\section{Energetics, forces and Hessian at constant electronic chemical potential}

\subsection{Premises and conventions}

An electrode can be described at a prescribed mean electron number $N$ or at a prescribed electronic chemical potential $\mu$. We relate the two descriptions under four premises.

\begin{enumerate}
\item The nuclei are classical. Their free Cartesian coordinates $R_i$ form a column vector $\mathbf R$, and the electrons are in equilibrium at every $\mathbf R$.
\item The electrode and its adsorbates face a grounded ideal conductor across a linear dielectric, both fixed in shape. Their response is included by replacing the Coulomb interaction with the electrostatic Green function of this geometry, which is independent of $\mathbf R$ and of the electron number. The conductor carries the countercharge.
\item The electrons occupy a finite set of $L$ spin orbitals that do not move with the nuclei. The Fock space then has finite dimension, and every trace is a finite sum.
\item The temperature $T>0$ is fixed, and $\beta=1/k_BT$.
\end{enumerate}

With the density operator $\hat n(\mathbf r)$, the Hamiltonian is
\begin{equation}
\hat{\mathcal H}(\mathbf R)=\hat K+\int v(\mathbf r;\mathbf R)\,\hat n(\mathbf r)\,d^3r+E_{nn}(\mathbf R).
\label{eq:ham}
\end{equation}
Here $v$ is the potential energy of an electron in the field of the nuclei, and $E_{nn}$ is the electrostatic energy of the nuclei. The operator $\hat K$ collects the terms independent of $\mathbf R$: the kinetic energy, the electron--electron interaction and the interaction of each electron with the polarisation it induces. We take $\hat{\mathcal H}$ to commute with the number operator $\hat N$ and to be twice continuously differentiable in $\mathbf R$.

The elementary charge is $e>0$, and the electrode potential is defined by $\mu=-eU$. The electrode is neutral at $N=N_0$, the sum of the nuclear charge numbers, with $0<N_0<L$. Its excess electron number is $q=N-N_0$, and its charge is $Q=-eq$.

\subsection{The two thermodynamic potentials}

The grand potential and the equilibrium statistical operator are
\begin{equation}
\Omega(\mu,\mathbf R)=-k_BT\ln\mathrm{Tr}\,e^{-\beta(\hat{\mathcal H}-\mu\hat N)},
\qquad
\hat\Gamma_\mu=e^{-\beta(\hat{\mathcal H}-\mu\hat N-\Omega)} .
\label{eq:omega}
\end{equation}
To any statistical operator $\hat\Gamma$, positive semidefinite and of unit trace, we assign the free energy $\Phi[\hat\Gamma]=\mathrm{Tr}\,\hat\Gamma(\hat{\mathcal H}+k_BT\ln\hat\Gamma)$. Inserting $\hat{\mathcal H}-\mu\hat N=\Omega-k_BT\ln\hat\Gamma_\mu$ gives
\begin{equation}
\Phi[\hat\Gamma]-\mu\,\mathrm{Tr}\,\hat\Gamma\hat N
=\Omega+k_BT\,\mathrm{Tr}\,\hat\Gamma\bigl(\ln\hat\Gamma-\ln\hat\Gamma_\mu\bigr)\ge\Omega .
\label{eq:klein}
\end{equation}
The last step is Klein's inequality, by which the relative entropy of two statistical operators is zero when they coincide and positive otherwise. Thus $\hat\Gamma_\mu$ is the unique minimiser of the left side.

The minimisation can be carried out in stages. The first runs over all $\hat\Gamma$ with a given density $n(\mathbf r)=\mathrm{Tr}\,\hat\Gamma\hat n(\mathbf r)$ and defines the Mermin functional in constrained-search form,
\begin{equation}
F[n]=\min_{\hat\Gamma\to n}\mathrm{Tr}\,\hat\Gamma\bigl(\hat K+k_BT\ln\hat\Gamma\bigr),
\end{equation}
which is independent of $\mathbf R$ and $\mu$. The second runs over all densities that arise from some $\hat\Gamma$ and integrate to $N$. It defines the free energy
\begin{equation}
A(N,\mathbf R)=\min_{n\to N}\Bigl\{F[n]+\int v\,n\,d^3r\Bigr\}+E_{nn}(\mathbf R).
\label{eq:A}
\end{equation}
Equivalently, $A$ is the least value of $\Phi$ among statistical operators with mean electron number $N$. These may mix different particle numbers, so $N$ is a continuous variable, and ``fixed $N$'' means a fixed mean. The third stage runs over $N$, and Eq.~\eqref{eq:klein} gives
\begin{equation}
\Omega(\mu,\mathbf R)=\min_N\bigl[A(N,\mathbf R)-\mu N\bigr].
\label{eq:min}
\end{equation}

\subsection{Electron number, capacitance and matching states}

For a matrix $X(\lambda)$, differentiating the exponential series term by term and using the cyclic property of the trace gives $\partial_\lambda\mathrm{Tr}\,e^X=\mathrm{Tr}(e^X\partial_\lambda X)$, whether or not $X$ commutes with $\partial_\lambda X$. Applied to Eq.~\eqref{eq:omega}, this yields
\begin{equation}
\frac{\partial\Omega}{\partial\lambda}
=\mathrm{Tr}\,\hat\Gamma_\mu\,\frac{\partial(\hat{\mathcal H}-\mu\hat N)}{\partial\lambda}
\label{eq:hf}
\end{equation}
for $\lambda=\mu$ or $\lambda=R_i$. The choice $\lambda=\mu$ gives the first result,
\begin{equation}
\Bigl(\frac{\partial\Omega}{\partial\mu}\Bigr)_{\mathbf R}=-\mathrm{Tr}\,\hat\Gamma_\mu\hat N\equiv-N(\mu,\mathbf R).
\label{eq:dOmu}
\end{equation}

Because $\hat N$ commutes with $\hat{\mathcal H}$, Eqs.~\eqref{eq:omega} and \eqref{eq:dOmu} give $\partial_\mu\hat\Gamma_\mu=\beta(\hat N-N)\hat\Gamma_\mu$. Multiplying by $\hat N$ and taking the trace, we obtain
\begin{equation}
C\equiv\Bigl(\frac{\partial N}{\partial\mu}\Bigr)_{\mathbf R}
=-\Bigl(\frac{\partial^2\Omega}{\partial\mu^2}\Bigr)_{\mathbf R}
=\beta\,\mathrm{Tr}\,\hat\Gamma_\mu(\hat N-N)^2>0 .
\label{eq:C}
\end{equation}
The variance is positive because $\hat\Gamma_\mu$ gives nonzero weight to every particle number from $0$ to $L$. The quantity $C$ has the dimension of inverse energy. Since $dQ=-e\,dN$ and $d\mu=-e\,dU$, the electrical differential capacitance at fixed nuclei is
\begin{equation}
C_{\mathrm{el}}=\Bigl(\frac{\partial Q}{\partial U}\Bigr)_{\mathbf R}=e^2C .
\label{eq:Cel}
\end{equation}

By Eq.~\eqref{eq:C}, $N(\mu,\mathbf R)$ increases strictly with $\mu$. It tends to $0$ as $\mu\to-\infty$ and to $L$ as $\mu\to+\infty$, where the empty and the filled state respectively dominate the trace. For $0<N<L$ it therefore has an inverse $\mu(N,\mathbf R)$, which is twice continuously differentiable by the implicit function theorem. We call $(N,\mathbf R)$ and $(\mu,\mathbf R)$ \emph{matching states} when $\mu=\mu(N,\mathbf R)$.

By Eq.~\eqref{eq:klein}, every $\hat\Gamma$ of mean number $N$ obeys $\Phi\ge\Omega+\mu N$. At the matching $\mu$, the operator $\hat\Gamma_\mu$ has this mean number and attains the bound. Matching states thus have the same statistical operator and the same density, and
\begin{equation}
A(N,\mathbf R)=\Omega\bigl(\mu(N,\mathbf R),\mathbf R\bigr)+\mu(N,\mathbf R)\,N .
\label{eq:legendre}
\end{equation}
When this is differentiated with respect to $N$, the terms containing $\partial\mu/\partial N$ have the common factor $\partial\Omega/\partial\mu+N$, which vanishes by Eq.~\eqref{eq:dOmu}. Hence
\begin{equation}
\Bigl(\frac{\partial A}{\partial N}\Bigr)_{\mathbf R}=\mu,
\qquad
\Bigl(\frac{\partial^2A}{\partial N^2}\Bigr)_{\mathbf R}=\frac1C .
\label{eq:dAN}
\end{equation}
So $A$ is strictly convex in $N$, $\Omega$ is strictly concave in $\mu$, and the two form a Legendre pair.

\subsection{Forces}

The force on coordinate $R_i$ is $-(\partial A/\partial R_i)_N$ at fixed electron number and $-(\partial\Omega/\partial R_i)_\mu$ at fixed chemical potential. Differentiating Eq.~\eqref{eq:legendre} with respect to $R_i$ at fixed $N$ gives
\begin{equation}
\Bigl(\frac{\partial A}{\partial R_i}\Bigr)_N
=\Bigl(\frac{\partial\Omega}{\partial R_i}\Bigr)_\mu
+\Bigl[\Bigl(\frac{\partial\Omega}{\partial\mu}\Bigr)_{\mathbf R}+N\Bigr]
\Bigl(\frac{\partial\mu}{\partial R_i}\Bigr)_N .
\end{equation}
The bracket again vanishes. The remaining derivative follows from Eq.~\eqref{eq:hf} with $\lambda=R_i$ and from Eq.~\eqref{eq:ham}, in which neither $\hat K$ nor the orbital set depends on $\mathbf R$:
\begin{equation}
\Bigl(\frac{\partial A}{\partial R_i}\Bigr)_N
=\Bigl(\frac{\partial\Omega}{\partial R_i}\Bigr)_\mu
=\int n(\mathbf r)\,\frac{\partial v}{\partial R_i}\,d^3r+\frac{\partial E_{nn}}{\partial R_i}.
\label{eq:force}
\end{equation}
The forces agree at matching states, and both are determined by the common density. In particular, a geometry that is stationary at fixed $N$ is stationary at the matching $\mu$, and conversely.

\subsection{Hessians}

Define the two Hessians and a coupling vector $\mathbf g$ by
\begin{equation}
(\mathsf H_N)_{ij}=\Bigl(\frac{\partial^2A}{\partial R_i\partial R_j}\Bigr)_N,
\quad
(\mathsf H_\mu)_{ij}=\Bigl(\frac{\partial^2\Omega}{\partial R_i\partial R_j}\Bigr)_\mu,
\quad
g_i=\Bigl(\frac{\partial\mu}{\partial R_i}\Bigr)_N .
\end{equation}
Equation~\eqref{eq:dAN} and the symmetry of mixed derivatives identify $g_i$ with $\partial^2A/\partial N\partial R_i$. Differentiating Eq.~\eqref{eq:force} with respect to $N$ then expresses it through the Fukui function $f(\mathbf r)=(\partial n(\mathbf r)/\partial N)_{\mathbf R}$:
\begin{equation}
g_i=\frac{\partial^2A}{\partial N\,\partial R_i}=\int f(\mathbf r)\,\frac{\partial v}{\partial R_i}\,d^3r .
\label{eq:g}
\end{equation}
Thus $g_i$ is both the shift of the chemical potential per unit displacement and minus the change of the force per added electron.

A displacement at fixed $\mu$ changes the electron number. To find by how much, we differentiate the identity $\mu(N(\mu,\mathbf R),\mathbf R)=\mu$ with respect to $R_j$ at fixed $\mu$:
\begin{equation}
\frac1C\Bigl(\frac{\partial N}{\partial R_j}\Bigr)_\mu+g_j=0,
\qquad\text{so}\qquad
\Bigl(\frac{\partial N}{\partial R_j}\Bigr)_\mu=-Cg_j .
\label{eq:flow}
\end{equation}
Equation~\eqref{eq:force} holds identically in $\mu$ and $\mathbf R$ when the derivative of $A$ is evaluated at $N=N(\mu,\mathbf R)$. Differentiating it with respect to $R_j$ at fixed $\mu$ gives, by the chain rule,
\begin{equation}
(\mathsf H_\mu)_{ij}=(\mathsf H_N)_{ij}
+\frac{\partial^2A}{\partial N\,\partial R_i}\Bigl(\frac{\partial N}{\partial R_j}\Bigr)_\mu .
\end{equation}
Inserting Eqs.~\eqref{eq:g} and \eqref{eq:flow}, we arrive at
\begin{equation}
\boxed{\;\mathsf H_\mu=\mathsf H_N-C\,\mathbf g\,\mathbf g^{\mathsf T}\;}
\label{eq:hess}
\end{equation}
with all quantities taken at matching states. The derivation required neither a stationary geometry nor a constant $C$. For any displacement $\mathbf u$, the curvature $\mathbf u^{\mathsf T}\mathsf H_\mu\mathbf u$ lies below $\mathbf u^{\mathsf T}\mathsf H_N\mathbf u$ by $C(\mathbf g^{\mathsf T}\mathbf u)^2\ge0$. The curvatures are equal along displacements orthogonal to $\mathbf g$, which by Eq.~\eqref{eq:flow} draw no electrons from the reservoir to first order.

\paragraph{Frequencies.}
Let the nuclei move on the surface $A$ or on the surface $\Omega$; in the second case the reservoir is taken to maintain $\mu$ throughout the motion. At a stationary geometry the squared harmonic frequencies $\omega_k^2$ are the eigenvalues of $\mathsf M^{-1/2}\mathsf H\,\mathsf M^{-1/2}$, where $\mathsf M$ is the diagonal matrix of the masses $M_i$ and $\mathsf H$ is the relevant Hessian. Mass weighting leaves the subtracted term in Eq.~\eqref{eq:hess} positive semidefinite. Weyl's monotonicity theorem for the ordered eigenvalues of symmetric matrices, and the trace of the mass-weighted equation, give respectively
\begin{equation}
\omega_{k,\mu}^2\le\omega_{k,N}^2,
\qquad
\sum_k\bigl(\omega_{k,N}^2-\omega_{k,\mu}^2\bigr)=C\sum_i\frac{g_i^2}{M_i}.
\end{equation}

\paragraph{Stability.}
Suppose that $\mathsf H_N$ is positive definite at a stationary geometry, and set $\mathbf w=\sqrt C\,\mathsf H_N^{-1/2}\mathbf g$. Then $\mathsf H_\mu=\mathsf H_N^{1/2}(\mathsf 1-\mathbf w\mathbf w^{\mathsf T})\mathsf H_N^{1/2}$. The middle factor has eigenvalue $1-\mathbf w^{\mathsf T}\mathbf w$ along $\mathbf w$ and eigenvalue $1$ in the orthogonal directions, so
\begin{equation}
\frac{\det\mathsf H_\mu}{\det\mathsf H_N}=1-\eta,
\qquad
\eta=C\,\mathbf g^{\mathsf T}\mathsf H_N^{-1}\mathbf g\ge0 .
\label{eq:det}
\end{equation}
By Sylvester's law of inertia, the minimum at fixed $N$ remains a minimum at fixed $\mu$ if $\eta<1$ and has one unstable direction if $\eta>1$.

\paragraph{Capacitance with relaxed nuclei.}
Let the geometry follow this minimum, $\mathbf R^*(N)$, as electrons are added. Differentiating the condition of zero force and using Eq.~\eqref{eq:g} gives $\mathsf H_N\,d\mathbf R^*/dN+\mathbf g=0$. Along this path
\begin{equation}
\frac{d\mu}{dN}=\frac1C+\mathbf g^{\mathsf T}\frac{d\mathbf R^*}{dN}=\frac{1-\eta}{C}.
\end{equation}
For $\eta<1$, the relaxed value $C_{\mathrm{rel}}=dN/d\mu$ is therefore
\begin{equation}
C_{\mathrm{rel}}=\frac{C}{1-\eta}=C\,\frac{\det\mathsf H_N}{\det\mathsf H_\mu}\ge C .
\label{eq:Crel}
\end{equation}

\subsection{The parabola about the potential of zero charge}

At a given geometry, write $A_0(\mathbf R)=A(N_0,\mathbf R)$ and $\mu_0(\mathbf R)=\mu(N_0,\mathbf R)$. The potential of zero charge is $U_{\mathrm{pzc}}(\mathbf R)=-\mu_0(\mathbf R)/e$. By Eq.~\eqref{eq:dOmu}, the slope of $\Omega$ at $\mu_0$ is $-N_0$. We remove this slope by counting electrons from the neutral state:
\begin{equation}
\widetilde\Omega(\mu,\mathbf R)=\Omega+\mu N_0=A-\mu q .
\end{equation}
The added term is independent of $\mathbf R$, so $\widetilde\Omega$ has the same forces and Hessian as $\Omega$. Its derivatives are $\partial_\mu\widetilde\Omega=-q$ and $\partial_\mu^2\widetilde\Omega=-C$, and at $\mu=\mu_0$ it has the value $A_0$ and zero slope. Taylor's theorem with integral remainder gives
\begin{equation}
\widetilde\Omega(\mu,\mathbf R)=A_0(\mathbf R)-\int_{\mu_0}^{\mu}(\mu-\mu')\,C(\mu',\mathbf R)\,d\mu' .
\label{eq:remainder}
\end{equation}
Since $C>0$, the integral is positive on both sides of $\mu_0$. At fixed geometry $\widetilde\Omega$ thus has its maximum at zero charge.

Now expand about $\mu_0$, and let $C$ and $C_{\mathrm{el}}$ stand for their values there. To leading order in $\mu-\mu_0$, $q=C(\mu-\mu_0)$ and the integral equals $C(\mu-\mu_0)^2/2$. With $\mu-\mu_0=-e(U-U_{\mathrm{pzc}})$ and Eq.~\eqref{eq:Cel}, we obtain $\widetilde\Omega$ to second order and $Q$ to first order in $U-U_{\mathrm{pzc}}$:
\begin{equation}
\boxed{\;\widetilde\Omega=A_0-\tfrac12C_{\mathrm{el}}\,(U-U_{\mathrm{pzc}})^2\;}
\qquad
Q=-\frac{\partial\widetilde\Omega}{\partial U}=C_{\mathrm{el}}\,(U-U_{\mathrm{pzc}}).
\label{eq:parabola}
\end{equation}
By Eq.~\eqref{eq:dAN}, the free energy to second order in $q$ is a parabola of the opposite orientation:
\begin{equation}
A=A_0(\mathbf R)+\mu_0(\mathbf R)\,q+\frac{q^2}{2C}.
\label{eq:Aq}
\end{equation}

\subsection{Illustration: the CO stretch on charged Cu(100)}

We model the surface as a plane metal carrying one upright CO molecule per area $S$, and we count all extensive quantities per molecule. The molecules stretch in phase, each about a fixed centre of mass. The single coordinate is the bond extension $x$, and its mass is the reduced mass $M_r=m_{\mathrm C}m_{\mathrm O}/(m_{\mathrm C}+m_{\mathrm O})$, with $m_{\mathrm C}=12$ amu and $m_{\mathrm O}=16$ amu.

The grounded conductor lies at a distance $d$ from the metal, across a dielectric of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. The molecular layer is represented by two uniform sheets inside this gap, a distance $\ell$ apart, with charge $-\delta$ per molecule on the inner sheet and $+\delta$ on the outer one. The dipole $p=\delta\ell$ is positive when it points away from the metal. By Gauss's law the outward field is $(Q-\delta)/\varepsilon S$ between the sheets and $Q/\varepsilon S$ in the rest of the gap. Integrating across the gap gives the electrostatic potential of the metal,
\begin{equation}
\phi=\frac{Qd-p}{\varepsilon S}.
\end{equation}
We assume that $\mu$ equals a constant minus $e\phi$, and that the dipole is linear in the extension, $p(x)=p(0)+z^*ex$. With $Q=-eq$ this gives $\mu=\mu_0(0)+gx+q/C$, where
\begin{equation}
C=\frac{\varepsilon S}{e^2d},
\qquad
g=\frac{z^*e^2}{\varepsilon S},
\qquad
Cg^2=\frac{(z^*e)^2}{\varepsilon Sd}.
\label{eq:model}
\end{equation}
Since this $\mu$ is linear in $q$, we take the second-order forms \eqref{eq:parabola} and \eqref{eq:Aq}, which are themselves a Legendre pair, as the thermodynamic potentials of the model. At fixed $z^*$, $\varepsilon$ and $d$, the difference $Cg^2$ between its two force constants is inversely proportional to the area per molecule.

For the neutral state we assume the Morse form $A_0(x)=D(1-e^{-ax})^2$. To fix the origin of the potential scale we assume $\mu_0(0)=-W$, where $W=4.73$ eV is the work function of Cu(100), a compiled value (Patra, 2017). With $U_0=W/e$, the excess electron number and the grand potential are
\begin{equation}
q=-C\bigl[e(U-U_0)+gx\bigr],
\qquad
\widetilde\Omega=D\bigl(1-e^{-ax}\bigr)^2-\frac{q^2}{2C}.
\label{eq:modelq}
\end{equation}
Differentiating Eq.~\eqref{eq:Aq} at fixed $q$ gives the equilibrium condition, which by Eq.~\eqref{eq:force} is common to both descriptions:
\begin{equation}
2Da\,e^{-ax}\bigl(1-e^{-ax}\bigr)+gq=0 .
\label{eq:equil}
\end{equation}
A second differentiation and Eq.~\eqref{eq:hess} give the force constants
\begin{equation}
H_N=2Da^2\bigl(2e^{-2ax}-e^{-ax}\bigr),
\qquad
H_\mu=H_N-Cg^2 .
\end{equation}
The harmonic wavenumbers are $\tilde\nu=\sqrt{H/M_r}\,/2\pi c$, with $c$ the speed of light.

The assumed parameters are $D=10$ eV, $a=23$ nm$^{-1}$, $z^*=-1$, $S=0.25$ nm$^2$, $d=0.3$ nm and $\varepsilon_r=4$; the results that follow belong to this model. Equation~\eqref{eq:model} gives $C=0.184$ eV$^{-1}$, or $C_{\mathrm{el}}/S=0.118$ F\,m$^{-2}$, together with $g=-18.1$ eV\,nm$^{-1}$ and $Cg^2=9.66$ N\,m$^{-1}$. At $U=U_0$ the equilibrium is $x=0$, $q=0$, where $H_N=1695$ N\,m$^{-1}$ and $H_\mu=1685$ N\,m$^{-1}$. There $\eta=0.00570$, so the minimum is stable at fixed potential, and Eq.~\eqref{eq:Crel} gives $C_{\mathrm{rel}}/C=1.0057$.

Solving Eqs.~\eqref{eq:modelq} and \eqref{eq:equil} on the branch through $x=0$, at $U_0$ and at 1 V on either side of it, gives the following values.

\begin{center}
\begin{tabular}{cccccc}
\hline
$U$ (V) & $q$ & $x$ (pm) & $\widetilde\Omega$ (meV) & $\tilde\nu_N$ (cm$^{-1}$) & $\tilde\nu_\mu$ (cm$^{-1}$)\\
\hline
$3.73$ & $0.185$ & $0.320$ & $-92.6$ & $2025.8$ & $2019.9$\\
$4.73$ & $0$ & $0$ & $0$ & $2048.3$ & $2042.5$\\
$5.73$ & $-0.185$ & $-0.313$ & $-92.6$ & $2070.6$ & $2064.8$\\
\hline
\end{tabular}
\end{center}

Each row describes a pair of matching states, with one geometry and one charge but two wavenumbers, of which $\tilde\nu_\mu$ is the lower. Because $g<0$, added electrons exert a stretching force $-gq$, and the longer Morse bond has a smaller $H_N$. Lowering the potential from $U_0$ to $3.73$ V reduces $\tilde\nu_N$ in this way by $22.6$ cm$^{-1}$. At that potential, the exchange of electrons with the reservoir during the vibration lowers the wavenumber by a further $5.9$ cm$^{-1}$, which is the effect of the term $-Cg^2$ in Eq.~\eqref{eq:hess}.

Solving the equilibrium condition \eqref{eq:equil} at every potential within 1 V of $U_0$, with the model parameters unchanged, gives the two wavenumbers plotted against $U-U_0$. Both rise almost linearly with $U$ as the bond shortens, $\tilde\nu_N$ by 44.8 cm$^{-1}$ over the whole range. Because $Cg^2$ does not depend on the potential in this model, $\tilde\nu_\mu$ stays below $\tilde\nu_N$ by a nearly constant amount, 5.9 cm$^{-1}$ at the lowest potential and 5.8 cm$^{-1}$ at the highest.

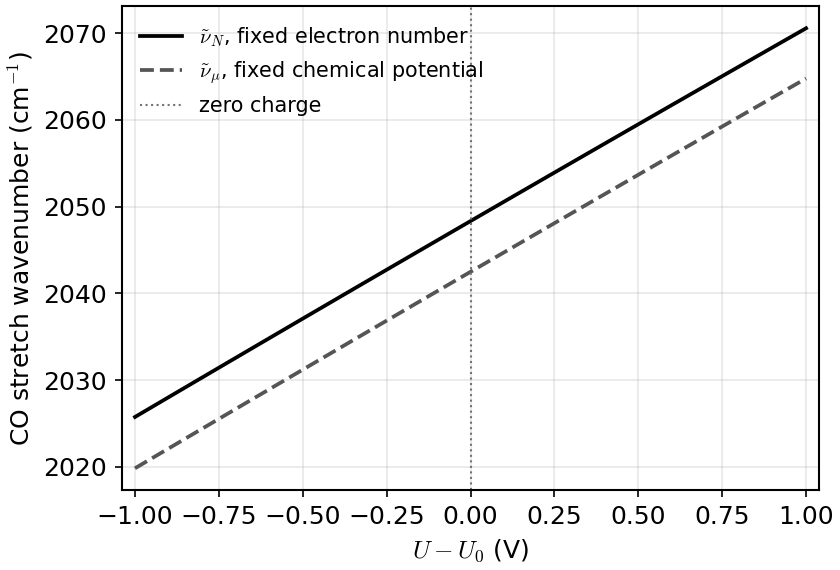

